# How the selective thickness falls as the growth rate rises

Silicon is grown from disilane in a window of bare silicon, the seed, surrounded by a silicon nitride mask. The film thickens on the seed while silicon nuclei slowly collect on the nitride. The run must stop when the nuclei reach a tolerated density $N_c$. This guide derives how the thickness reached by then depends on the growth rate $G$, when $G$ is set by the disilane flux at fixed temperature. Cover the lines below each **Predict** prompt and answer before reading on.

## Premises and conventions

- $F$ is the number of disilane molecules striking unit area per unit time. It is the same on seed and mask.
- On the seed, each arriving molecule adds on average $y_s$ silicon atoms to the film, whose atomic density is $n_{\rm Si}$.
- On the mask, an arriving molecule leaves at most one mobile silicon adatom, and on average $y_m$ of them. Two adatoms that meet therefore stem from two separate arrivals.
- At fixed temperature, $y_s$ and $y_m$ do not depend on $F$.
- A mask adatom desorbs after a mean lifetime $\tau$ and diffuses with coefficient $D$. Both are independent of $F$. The adatom balance keeps arrival and desorption, and leaves out consumption by clusters.
- The critical size $i\ge 1$ is an integer: a cluster of $i+1$ atoms is the smallest stable one. Stable clusters neither dissolve nor merge, and the mask area they cover is left out.
- Adatoms and clusters are dilute, and the mask is uniform and free of nuclei at the start. Clusters up to size $i$ are in equilibrium with the adatoms.

The nucleation rate $J$ is the number of stable clusters formed per unit mask area and time.

## Step one: the clock on the seed

The seed gains $y_sF$ atoms per unit area and time. Each atom takes up the volume $1/n_{\rm Si}$, so

$$G=\gamma F,\qquad \gamma=\frac{y_s}{n_{\rm Si}}.$$

Growth starts at $t=0$, and the thickness is $h=Gt$ while the flux is constant.

## Step two: adatoms on the mask

**Predict:** the flux is doubled. What happens to the steady density of adatoms on the nitride?

The density $n_1$ obeys

$$\frac{dn_1}{dt}=y_mF-\frac{n_1}{\tau}.$$

With $n_1(0)=0$ the solution is

$$n_1(t)=y_mF\tau\left(1-e^{-t/\tau}\right).$$

Differentiation confirms it: the left side is $y_mFe^{-t/\tau}$, and so is the right side. The steady density is $n_1=y_mF\tau$. It doubles with the flux, because the lifetime is fixed.

## Step three: critical clusters

**Predict:** if a critical cluster holds $i$ atoms, with which power of $n_1$ does its density $n_i$ grow?

Let $N_0$ be the density of adsorption sites, $\varepsilon_j$ the free energy of a cluster of $j$ atoms apart from its placement, and $g_j$ its number of orientations per site, with $g_1=1$. For dilute clusters the free energy per unit area is

$$f=\sum_j n_j\left[\varepsilon_j+k_BT\left(\ln\frac{n_j}{N_0g_j}-1\right)\right].$$

Its derivative with respect to $n_j$ is the chemical potential

$$\mu_j=\varepsilon_j+k_BT\ln\frac{n_j}{N_0g_j}.$$

Forming one cluster of size $i$ removes $i$ adatoms. At equilibrium this exchange leaves $f$ stationary, so $\mu_i=i\mu_1$. Solving for $n_i$ gives

$$n_i=C_in_1^{\,i},\qquad C_i=g_iN_0^{1-i}\exp\!\left(\frac{i\varepsilon_1-\varepsilon_i}{k_BT}\right).$$

The power is $i$. The factor $C_i$ depends on temperature and not on flux. For $i=1$ the exponent vanishes and $C_1=1$: the critical cluster is the single adatom.

## Step four: the nucleation rate

A critical cluster becomes stable when one more adatom reaches it. The rate of such captures is written

$$J=\sigma_iDn_1n_i,$$

where the dimensionless capture number $\sigma_i$ is taken as constant at fixed temperature and lifetime. For $i=1$ it is defined so that $J$ counts pairs. The factor one half for identical partners and the motion of both partners are contained in $\sigma_1$.

**Predict:** collect the powers of $F$. Is the total $i$ or $i+1$?

The critical cluster supplies $n_1^{\,i}$ and the arriving adatom supplies one more factor $n_1$. With the steady density from step two,

$$J=BF^{\,i+1},\qquad B=\sigma_iDC_i(y_m\tau)^{i+1}.$$

The total is $i+1$, the number of atoms in the smallest stable cluster.

## Step five: stop the run

**Predict:** the permitted time falls as $F^{-(i+1)}$. Does the permitted thickness fall with the same power?

At a steady rate the mask density is $N=Jt$. It rises with time, so the condition $N\le N_c$ holds up to

$$t_c=\frac{N_c}{J}=\frac{N_c}{B}F^{-(i+1)}.$$

The thickness also rises with time. Its largest permitted value is therefore reached at $t_c$:

$$h_{\max}=Gt_c=\frac{GN_c}{J}.$$

Now insert $F=G/\gamma$:

$$h_{\max}=\frac{GN_c}{B(G/\gamma)^{i+1}}=A\,G^{-i},\qquad A=\frac{N_c\gamma^{i+1}}{B}.$$

One power of $G$ is won back, because the film grows faster during the shorter run. Written out,

$$\boxed{h_{\max}=\frac{N_c}{\sigma_iDC_i}\left(\frac{y_s}{n_{\rm Si}\,y_m\tau}\right)^{i+1}G^{-i}}$$

At fixed temperature the prefactor does not contain $G$, and the logarithmic slope is

$$\frac{d\ln h_{\max}}{d\ln G}=-i.$$

For $i=1$, doubling the growth rate halves the selective thickness and quarters the permitted time. The derivation requires that $G$ be changed through the flux. A change of temperature can alter $D$, $\tau$, $C_i$ and the two yields, and these sit in the prefactor.

The lines fall more steeply the larger the critical size $i$. They show the largest selective thickness against the growth rate, each relative to its value at a reference rate $G_0$, with the temperature and $N_c$ held fixed. All three meet at $G=G_0$ because each thickness is divided by its own reference value, so the plot compares slopes and not absolute thicknesses.

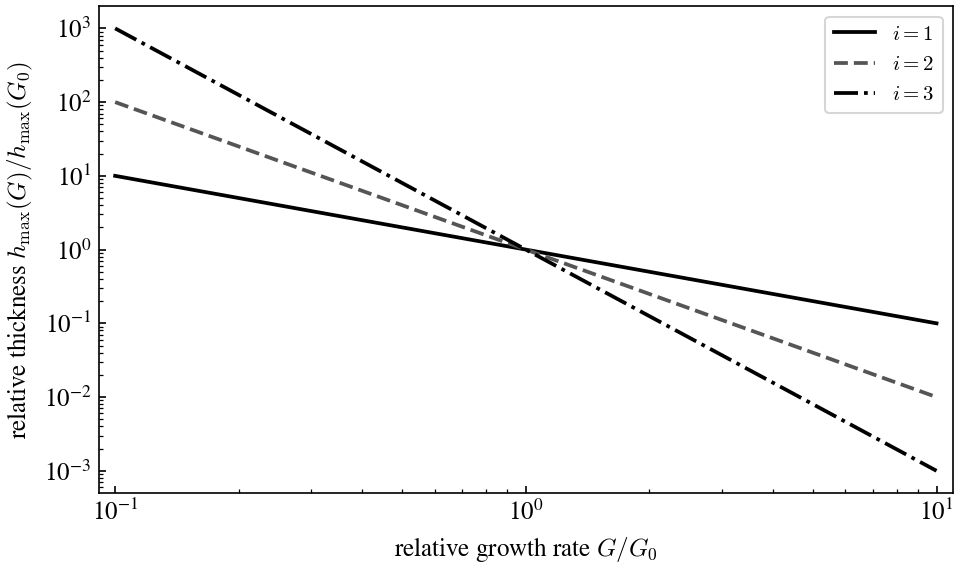

## Step six: what the start of the run changes

Step five used the steady rate from $t=0$, although the mask begins without adatoms.

**Predict:** does the filling of the adatom layer make the true permitted thickness larger or smaller than $GN_c/J$?

Let the critical clusters follow the momentary adatom density. With $J$ still denoting the steady rate, the count is

$$N(t)=J\int_0^t\left(1-e^{-t'/\tau}\right)^{i+1}dt'.$$

The integrand lies below one, so $N(t)<Jt$. The limit is reached later and the true thickness is larger. The shortfall $Jt-N(t)$ grows with time towards $J\tau S_{i+1}$, where

$$S_m=\int_0^\infty\left[1-(1-e^{-s})^m\right]ds.$$

Substitute $u=1-e^{-s}$, for which $ds=du/(1-u)$:

$$S_m=\int_0^1\frac{1-u^m}{1-u}\,du=\int_0^1\sum_{k=0}^{m-1}u^k\,du=\sum_{k=1}^{m}\frac1k.$$

At the true stopping time $t_*$ the count is $N_c$, so $Jt_*-N_c$ lies between zero and $J\tau S_{i+1}$. Dividing by $J$ and multiplying by $G$ gives

$$0<Gt_*-\frac{GN_c}{J}<G\tau S_{i+1}.$$

For $i=1$ the upper bound is $\tfrac32G\tau$. The steady formula thus errs on the side of stopping early, by no more than this thickness.

## Step seven: the time cost of a target thickness

Turn the question round. A thickness $h$ is required, and the mask density must stay within $N_c$.

**Predict:** for $i=1$, how does the shortest permitted run time grow when the required thickness doubles?

At constant flux the condition $h\le AG^{-i}$ means

$$G\le\left(\frac Ah\right)^{1/i}.$$

The run time $\Theta=h/G$ therefore obeys

$$\Theta\ge\frac{h^{1+1/i}}{A^{1/i}}.$$

For $i=1$ this is $\Theta\ge h^2/A$. Twice the thickness takes four times as long: the film is twice as thick and must grow at half the rate.

**Predict:** can a flux that alternates between high and low values beat this bound?

Let $F(t)$ vary slowly enough that the steady nucleation rate applies at each moment. Then

$$h=\gamma\int_0^\Theta F\,dt,\qquad N=B\int_0^\Theta F^{i+1}\,dt.$$

For $F\ge0$ the function $F^{i+1}$ is convex. Jensen's inequality states that the mean of a convex function is at least the function of the mean. Since the mean flux is $h/(\gamma\Theta)$,

$$N\ge B\Theta\left(\frac{h}{\gamma\Theta}\right)^{i+1}=\frac{N_ch^{i+1}}{A\,\Theta^i}.$$

Requiring $N\le N_c$ returns the same lower bound on $\Theta$. Alternation cannot beat it, and constant flux attains it.

A sinusoidal flux shows the penalty. Take $i=1$ and $F=F_0[1+q\sin(2\pi t/\Theta)]$ with $0<q\le1$. The sine averages to zero and its square to one half, so the thickness is unchanged while the count rises by the factor $1+q^2/2$.

## Numerical illustration: disilane beside silicon nitride

Consider a model of silicon growth from disilane beside Si$_3$N$_4$ at 600 °C, with $i=1$. The chosen growth rate is 0.2 nm/s and the tolerated mask density is 10⁵ cm$^{-2}$. The model parameters at this temperature are all assumed:

| Assumed parameter | Value |
|---|---|
| Atomic density of the film, $n_{\rm Si}$ | 5 × 10²² cm$^{-3}$ |
| Seed yield, $y_s$ | 0.1 |
| Mask yield, $y_m$ | 10⁻⁵ |
| Adatom lifetime, $\tau$ | 10⁻⁶ s |
| Adatom diffusion coefficient, $D$ | 10⁻⁸ cm$^2$/s |
| Capture number, $\sigma_1$ | 3 |

**Predict:** in which order do you need the flux, the adatom density, the nucleation rate and the permitted time?

They follow in exactly that order:

1. The flux is $F=Gn_{\rm Si}/y_s$ = 1.00 × 10¹⁶ cm$^{-2}$ s$^{-1}$.
2. The steady adatom density is $n_1=y_mF\tau$ = 1.00 × 10⁵ cm$^{-2}$.
3. The nucleation rate is $J=\sigma_1Dn_1^2$ = 300 cm$^{-2}$ s$^{-1}$.
4. The permitted time is $t_c=N_c/J$ = 333 s.
5. The largest selective thickness is $h_{\max}=Gt_c$ = 66.7 nm.

The filling of the adatom layer adds at most $\tfrac32G\tau$ = 3.00 × 10⁻⁷ nm, which is below one millionth of $h_{\max}$.

Now change the disilane flux and keep the temperature and all assumed parameters:

| $G$ (nm/s) | $t_c$ (s) | $h_{\max}$ (nm) |
|---|---|---|
| 0.1 | 1330 | 133 |
| 0.2 | 333 | 66.7 |
| 0.4 | 83.3 | 33.3 |

Each doubling of $G$ halves the thickness, as $G^{-1}$ demands.

Finally, let the required thickness be 100 nm. The constant is $A=Gh_{\max}$ = 13.3 nm$^2$/s, so the growth rate may be at most $A/h$ = 0.133 nm/s, and the run takes at least 750 s. These values belong to the model with its assumed parameters. The exponent $-1$ follows from $i=1$ and the stated premises, whatever constant values those parameters take.